# Vacancies frozen in behind an advancing surface: limits and scaling

**Problem.** A copper film grows under argon ion bombardment, which creates vacancies below its surface. Find the vacancy density left in the film, derive its limiting forms with their leading corrections, locate the crossovers, and evaluate them for a model copper film.

**Premises and conventions.**

- The surface is planar and advances at a constant net speed $u>0$. The depth $z\ge 0$ is measured from the moving surface, so the lattice moves toward larger $z$ at speed $u$. Film and substrate form one uniform half-space.
- Ions arrive with flux $J$, and each leaves $Y$ mobile vacancies. These are created at a rate $g(z)\ge 0$ per unit volume, whose first three moments are finite. The total rate per unit area is $G=\int_0^\infty g\,dz=JY$, and the mean depth of creation is $d=G^{-1}\int_0^\infty z\,g\,dz$.
- The vacancies are dilute and independent, with density $c$ and constant diffusivity $D$. The surface absorbs perfectly, so $c(0)=0$. The model contains no other sink, no recombination and no thermal generation.
- Parts 1 to 6 treat the steady state. Part 7 treats a finite growth time.

## 1. Find the capture probability and the frozen-in density

In the frame of the surface the vacancy flux toward larger depth is $uc-Dc'$. In the steady state its derivative equals the source:

$$Dc''-uc'+g=0,\qquad c(0)=0. \tag{1}$$

Far behind the surface $c'\to0$ and $c\to c_\infty$, which defines the frozen-in density.

Introduce the length $\ell=D/u$ and the weight $w(z)=1-e^{-z/\ell}$. Because $Dw'=u(1-w)$,

$$w\,(Dc''-uc')=\frac{d}{dz}\left(Dwc'-uc\right).$$

The bracket on the right vanishes at $z=0$ and tends to $-uc_\infty$ at large depth. Multiplying (1) by $w$ and integrating therefore gives

$$\boxed{c_\infty=\frac1u\int_0^\infty g(z)\left[1-e^{-uz/D}\right]dz.} \tag{2}$$

Integrating (1) without the weight gives the flux into the surface:

$$Dc'(0)=G-uc_\infty=\int_0^\infty g(z)\,e^{-z/\ell}\,dz.$$

This holds for an arbitrary source, and the vacancies are independent. A vacancy born at depth $z$ is thus captured with probability $e^{-z/\ell}$ and buried with probability $w(z)$. The length $\ell$ is the reach of the surface as a sink.

## 2. Reduce the problem by dimensional analysis

For a source of fixed shape there are five quantities: $c_\infty$, $G$, $u$, $D$ and $d$. Since (1) is linear, the number of vacancies can be counted as a third dimension beside length and time. Five quantities in three dimensions leave two groups, the buried fraction $f$ and the Péclet number $P$:

$$f=\frac{uc_\infty}{G},\qquad P=\frac{ud}{D}=\frac d\ell .$$

The number $P$ is the ratio of the diffusion time $d^2/D$ to the burial time $d/u$.

Write $g=(G/d)\,\varphi(x)$ with $x=z/d$, and define the moments $m_j=\int_0^\infty x^j\varphi\,dx$, so that $m_0=m_1=1$. Equation (2) becomes

$$c_\infty=\frac Gu f(P),\qquad f(P)=\int_0^\infty\varphi(x)\left(1-e^{-Px}\right)dx. \tag{3}$$

Differentiation under the integral gives $f'>0$ and $f''<0$. The buried fraction is therefore a concave function that rises from 0 to 1. The ion flux and the yield set the scale of $c_\infty$ and do not enter $P$.

## 3. Derive the fast-diffusion limit, $P\ll1$

Expanding the exponential in (3) gives $f=P-\tfrac12m_2P^2+O(P^3)$, so

$$c_\infty=c_{\rm fast}\left[1-\tfrac12m_2P+O(P^2)\right],\qquad c_{\rm fast}=\frac1D\int_0^\infty z\,g\,dz=\frac{Gd}{D}. \tag{4}$$

The speed cancels from the leading term: the burial probability $uz/D$ is proportional to $u$, and so is the volume of new film that receives the survivors.

For $y\ge0$ one has $y-y^2/2\le1-e^{-y}\le y$. With $y=Px$ this turns the correction into a bound valid at any $P$:

$$0\le1-\frac{c_\infty}{c_{\rm fast}}\le\tfrac12m_2P.$$

The leading term depends on the mean depth of the source, and the first correction on its mean square depth.

## 4. Derive the slow-diffusion limit, $P\gg1$

The captured fraction is the Laplace transform $1-f=\int_0^\infty\varphi\,e^{-Px}dx$. Suppose that $\varphi\simeq Ax^{q-1}$ as $x\to0$, with $q>0$. Watson's lemma then gives

$$c_\infty\simeq\frac Gu\left[1-\frac{A\,\Gamma(q)}{P^{q}}\right]. \tag{5}$$

The leading term $G/u$ describes complete burial and contains neither $D$ nor $d$. The correction is set by the form of the source next to the surface.

If $g(0)$ is finite and nonzero, then $q=1$ and $A=d\,g(0)/G$, so

$$c_\infty\simeq\frac{G-g(0)\,\ell}{u}.$$

The surface then removes the output of a layer of thickness $\ell$. If instead the source vanishes at depths less than some $z_0$, then $1-f\le e^{-z_0/\ell}$, and the correction falls faster than any power of $1/P$.

## 5. Locate the crossover

The leading terms $Gd/D$ and $G/u$ are equal at $P=1$, whatever the shape of the source. A second measure of the crossover is the value $P_{1/2}$ at which half the vacancies are buried.

Since $1-e^{-Px}$ is concave in $x$ and $m_1=1$, Jensen's inequality gives $f\le1-e^{-P}$. Hence $P_{1/2}\ge\ln2$. At a given mean depth, no source buries more than a thin sheet at $z=d$, which attains the bound.

To follow the whole transition, take the family

$$\varphi_q=\frac{q^q x^{q-1}e^{-qx}}{\Gamma(q)},\qquad m_2=1+\frac1q,\qquad A\,\Gamma(q)=q^q.$$

The integral in (3) is a gamma integral and yields

$$f=1-\left(1+\frac Pq\right)^{-q},\qquad P_{1/2}=q\left(2^{1/q}-1\right).$$

| Source | $f$ | $f$ for $P\ll1$ | $1-f$ for $P\gg1$ | $P_{1/2}$ |
|---|---|---|---|---|
| Exponential, $q=1$ | $P/(1+P)$ | $P-P^2$ | $1/P$ | 1 |
| Peaked, $q=2$ | $1-(1+P/2)^{-2}$ | $P-\tfrac34P^2$ | $4/P^2$ | 0.828 |
| Sheet, $q\to\infty$ | $1-e^{-P}$ | $P-\tfrac12P^2$ | $e^{-P}$ | 0.693 |

For the exponential source, direct substitution in (1) confirms the profile

$$c(z)=c_\infty\left(1-e^{-z/d}\right),\qquad c_\infty=\frac{G}{u+D/d}. \tag{6}$$

Burial at speed $u$ and capture at the effective speed $D/d$ act here as parallel channels.

## 6. Find the scaling with each parameter

Define the logarithmic slope $s=Pf'/f$. Concavity and $f(0)=0$ imply $0<s<1$. Equation (4) gives $s\simeq1-\tfrac12m_2P$ at small $P$, and Watson's lemma applied to $f'$ gives $s\simeq A\,\Gamma(q+1)P^{-q}$ at large $P$. For the exponential source $s=1/(1+P)$.

The dependence on growth speed is determined by what is held fixed. With $n$ the atomic density, let $R=J/(nu)$ be the number of ions per atom of net deposit. The vacancy fraction is then

$$\frac{c_\infty}{n}=YR\,f(P).$$

Logarithmic differentiation of (3) gives the local power-law exponents of $c_\infty$:

| Parameter varied | Exponent | $P\to0$ | $P\to\infty$ | Crossover |
|---|---|---|---|---|
| $d$ at fixed $G$ | $s$ | 1 | 0 | $d=D/u$ |
| $D$ at fixed $G$ | $-s$ | −1 | 0 | $D=ud$ |
| $u$ at fixed $G$ | $s-1$ | 0 | −1 | $u=D/d$ |
| $u$ at fixed $YR$ | $s$ | 1 | 0 | $u=D/d$ |

Faster growth thus lowers the vacancy density at fixed ion flux and raises it at fixed ion-to-atom ratio.

**Temperature.** Take $D=D_0e^{-E_m/k_BT}$ with migration energy $E_m$, and let $G$, $u$ and the source shape be independent of $T$. For $D_0>ud$ the condition $P=1$ is met at

$$T^*=\frac{E_m}{k_B\Lambda},\qquad \Lambda=\ln\frac{D_0}{ud}. \tag{7}$$

The Arrhenius slope is $\partial\ln c_\infty/\partial(1/k_BT)=sE_m$. It tends to zero for $P\gg1$, on the cold side, and to $E_m$ for $P\ll1$, on the hot side.

For the exponential source, $f$ falls from $9/10$ to $1/10$ as $P$ falls from 9 to $1/9$. These points lie at $k_BT=E_m/(\Lambda\pm\ln9)$, provided $\Lambda>\ln 9$. The width of the transition is

$$\Delta T=\frac{E_m}{k_B}\,\frac{2\ln9}{\Lambda^2-(\ln9)^2}\simeq\frac{2\ln9}{\Lambda}\,T^*, \tag{8}$$

where the last form requires $\Lambda\gg\ln9$.

## 7. Find the thickness needed for the steady state

Let growth and bombardment start at $t=0$ on a solid free of vacancies. The deposited thickness $H=ut$ adds one group,

$$\tau=\frac{u^2t}{4D}=\frac{H}{4\ell}.$$

The probability $S(z,t)$ that a vacancy born at depth $z$ survives to age $t$ obeys the backward diffusion equation $\partial_tS=D\,\partial_z^2S+u\,\partial_zS$, with $S(0,t)=0$ and $S(z,0)=1$. Substitution verifies the solution

$$S=1-\tfrac12\,\mathrm{erfc}\frac{z+ut}{2\sqrt{Dt}}-\tfrac12\,e^{-z/\ell}\,\mathrm{erfc}\frac{z-ut}{2\sqrt{Dt}}.$$

It decreases to $w(z)$ as $t\to\infty$, in agreement with Part 1. To first order in $z$,

$$S\simeq\frac z\ell\,B(\tau),\qquad B(\tau)=\frac{e^{-\tau}}{2\sqrt{\pi\tau}}+\frac{1+\mathrm{erf}\sqrt\tau}{2}.$$

The number of vacancies per unit area in film and substrate together is the sum over all ages, $N=\int_0^t dt'\int_0^\infty g\,S(z,t')\,dz$. For $d\ll\ell$ and $d\ll\sqrt{Dt}$ the first-order form applies, and

$$\frac{N}{c_{\rm fast}H}=\frac{K(\tau)}{\tau},\qquad K=\int_0^\tau B\,d\tau'=\frac\tau2+\left(\frac\tau2+\frac14\right)\mathrm{erf}\sqrt\tau+\frac12\sqrt{\frac\tau\pi}\,e^{-\tau}. \tag{9}$$

**Thick film, $H\gg\ell$.** Here $K\to\tau+\tfrac14$, so

$$N\simeq c_{\rm fast}H\left(1+\frac\ell H\right). \tag{10}$$

**Thin film, $H\ll\ell$.** Here $K=\sqrt{\tau/\pi}+\tau/2+O(\tau^{3/2})$, so

$$N\simeq2Gd\sqrt{\frac{t}{\pi D}}\left(1+\frac14\sqrt{\frac{\pi H}{\ell}}\right). \tag{11}$$

The leading term of (11) does not contain $u$ and is the result for a surface at rest. The leading terms of (10) and (11) are equal at $H=4\ell/\pi$, which defines a second crossover temperature,

$$T_H=\frac{E_m}{k_B\ln\left[4D_0/(\pi uH)\right]}. \tag{12}$$

Since $w\le S\le1$, the retained fraction $N/(Gt)$ lies between $f$ and 1, and it tends to 1 for $P\gg1$. For $H\gg d$ the total $N$ in film and substrate therefore has three regimes:

| Regime | Range | Leading $N/(Gt)$ | Arrhenius slope of $N$ |
|---|---|---|---|
| Burial | $\ell\ll d$ | 1 | 0 |
| Steady capture | $d\ll\ell\ll H$ | $d/\ell$ | $E_m$ |
| Transient capture | $\ell\gg H$ | $2d/\sqrt{\pi H\ell}$ | $E_m/2$ |

## 8. Evaluate for a model copper film

The given conditions are $u$ = 1 nm/s, an argon ion flux $J$ = 10¹⁵ cm⁻² s⁻¹ and a final thickness $H$ = 1000 nm.

The model is an fcc lattice with an assumed lattice parameter $a$ = 0.36 nm and an assumed migration energy $E_m$ = 0.7 eV. The source is taken to be exponential, with an assumed mean depth $d$ = 1 nm and an assumed yield $Y$ = 0.01. The attempt frequency is assumed to be $\nu=k_B\theta_D/(2\pi\hbar)$, where $\theta_D$ = 343 K is the Debye temperature of copper (compiled value, Wikipedia). All results below belong to this model.

A vacancy jumps to each of 12 neighbours, at distance $a/\sqrt2$, at the rate $\nu e^{-E_m/k_BT}$. For uncorrelated jumps

$$D_0=\tfrac16\cdot12\cdot\frac{a^2}{2}\,\nu=a^2\nu,$$

which equals 0.00926 cm²/s. With $n=4/a^3$ the ion-to-atom ratio is $R$ = 0.117, and complete burial gives the vacancy fraction $YR$ = 0.00117. Equation (6) gives the steady-state values:

| $T$ (K) | $\ell$ (nm) | $P$ | $f$ | $c_\infty/n$ | $H/\ell$ |
|---|---|---|---|---|---|
| 250 | 0.00717 | 140 | 0.993 | 0.00116 | 1.40 × 10⁵ |
| 300 | 1.61 | 0.621 | 0.383 | 4.47 × 10⁻⁴ | 621 |
| 350 | 77.1 | 0.0130 | 0.0128 | 1.49 × 10⁻⁵ | 13.0 |
| 400 | 1400 | 7.13 × 10⁻⁴ | 7.12 × 10⁻⁴ | 8.31 × 10⁻⁷ | 0.713 |
| 450 | 1.34 × 10⁴ | 7.46 × 10⁻⁵ | 7.46 × 10⁻⁵ | 8.70 × 10⁻⁸ | 0.0746 |

**First crossover.** Equation (7) gives $\Lambda$ = 27.6 and $T^*$ = 295 K. The width (8) is 47.3 K, and its large-$\Lambda$ form gives 47.0 K. A tenfold growth speed lowers $\Lambda$ by $\ln10$ and moves $T^*$ to 322 K. At 300 K the film is inside the transition: the limit $Gd/D$ exceeds $c_\infty$ by the factor $1+P$ = 1.62, and the limit $G/u$ exceeds it by the factor $1+1/P$ = 2.61.

**Doubling the growth speed.** At fixed ion flux, (6) multiplies $c_\infty$ by $(1+P)/(1+2P)$. This factor is 0.502 at 250 K and 0.987 at 350 K. At fixed ion-to-atom ratio the factors are twice as large, 1.00 and 1.97, in line with the exponents of Part 6.

**Second crossover.** Equation (12) gives $T_H$ = 389 K. At 350 K, between the two crossovers, (9) gives $N/(c_{\rm fast}H)$ = 1.08, and the thick-film form (10) gives 1.08. At 450 K, above $T_H$, (9) gives 4.66, and the thin-film form (11) gives 4.63. At that temperature the model film is still in the transient regime when it reaches its final thickness, and film and substrate retain a fraction 3.47 × 10⁻⁴ of the vacancies created, against the steady-state fraction 7.46 × 10⁻⁵.

The retained fraction passes from complete burial to steady capture near $T^*$, and near $T_H$ it leaves the steady-state curve for the slower decline of transient capture. The figure shows $N/(Gt)$ against temperature for the model film, at fixed $u$ = 1 nm/s, $d$ = 1 nm and $H$ = 1000 nm. The finite-thickness result (9) requires $P\ll1$ and overshoots complete burial below $T^*$, where the steady-state fraction $f$ applies instead.

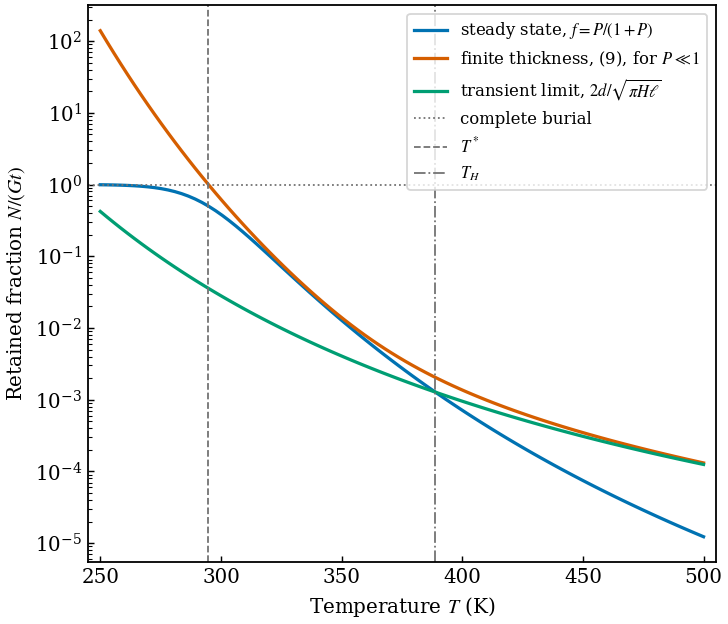

